The gap between a singlet and a triplet level is found from the positions of spectral lines. The strength of an s–p line is found from absorption or from a lifetime. Both depend on the product of the s and p orbitals, so an error in one can tell us about the other.

The errors here come from pseudo-orbitals, which replace the true orbitals inside a core radius $r_c$ by smooth, nodeless curves of the same norm and leave them unchanged outside. The splittings of silicon were calculated with density-functional orbitals and a single configuration. Errors are relative to the same calculation with all-electron orbitals, not to measured levels; all are positive, so the splittings come out too large.

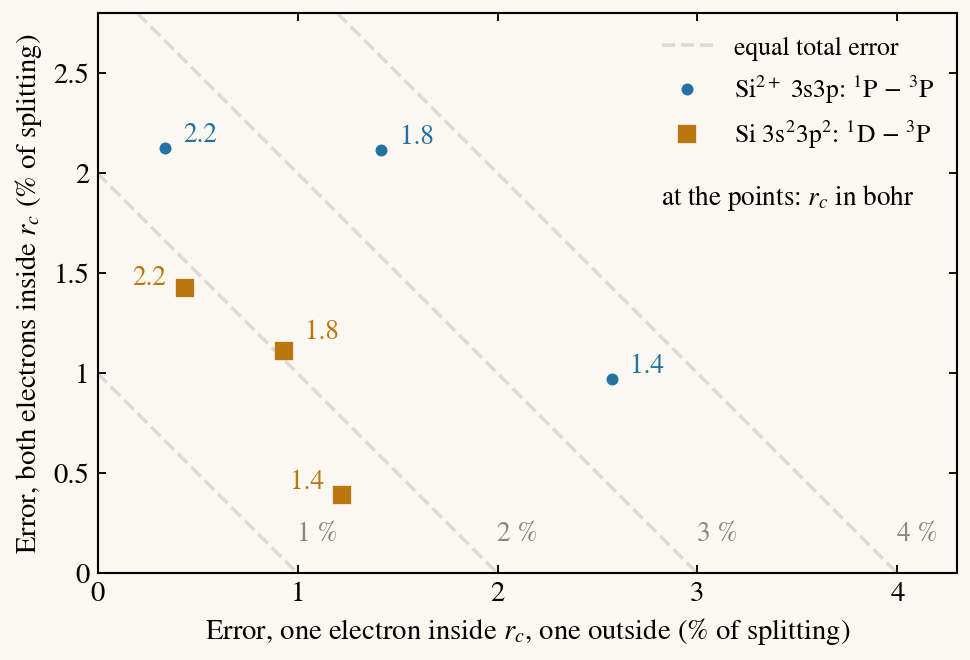

**1. Which two blue points would a splitting alone fail to tell apart?**

Slide along the direction of the grey lines. Two blue points lie on one such line, about midway between the 3 % and 4 % diagonals. The all-electron splitting is 5.23 eV, so both pseudo-orbital pairs miss it by about $0.035\times5.23\approx0.18$ eV. They divide that error very differently between the two axes.

**2. What has the horizontal axis to do with the strength of a line?**

The splitting comes from the exchange repulsion, in which the product $u_su_p$ of the radial functions acts like a charge density with a dipole pattern. From outside $r_c$, its inner part is felt only through the moment

$$M=\int_0^{r_c}u_su_p\,r\,dr .$$

The amplitude of the 3s–3p transition contains the same integral, taken over all $r$. Since the orbitals agree beyond $r_c$, the error $\Delta M$ is also the full error of that dipole integral. A blue point's distance from the left edge therefore measures an error in line strength, once the scale is known.

For the orange squares the density is $u_p^2$ and the moment carries $r^2$. Their horizontal errors reveal a change in the mean square radius of the 3p orbital, a quantity that enters the diamagnetic susceptibility.

**3. From $r_c=1.4$ to 1.8 bohr, the blue point moves far to the left. Does the dipole integral improve as much?**

The scale depends on how strongly the outer charge feels the inner dipole. In the all-electron calculation, an extra bohr of $M$ would add 6.88 eV to the splitting at $r_c=1.4$ bohr, but only 3.82 eV at 1.8 bohr. One percent of the splitting is 0.0523 eV, so one percent on the horizontal axis stands for

$$\frac{0.0523}{6.88}=0.0076\ \text{bohr}\qquad\text{and}\qquad\frac{0.0523}{3.82}=0.0137\ \text{bohr}.$$

Multiply each by the horizontal reading of its point. Both products are about 0.02 bohr: the dipole integral hardly improves at all. The point moves left because less charge remains outside, and at greater distance, to feel an almost unchanged error. These two pseudo-orbital pairs thus agree closely in both observables, despite their separation in the figure.

**4. Would an accurate line strength guarantee an accurate splitting?**

Test this with the blue point at 2.2 bohr. Here one horizontal percent stands for 0.0281 bohr, and the reading gives $\Delta M\approx0.01$ bohr. The all-electron moment inside this radius is already 0.95 bohr, and the region beyond adds to it, because both orbitals keep their sign there. The dipole integral is therefore wrong by at most about 1 %, and the line strength, which goes as its square, by at most about 2 %.

Now look at the point's height. That part of the splitting error alone exceeds 2 %, and it comes from pairs with both electrons inside $r_c$. Their repulsion depends on how the product density is distributed within the core, whereas the dipole integral records only one weighted sum over it. Different distributions can share that sum and still repel themselves differently. A good line strength tests the moment; the splitting also tests the arrangement of the charge that produces it.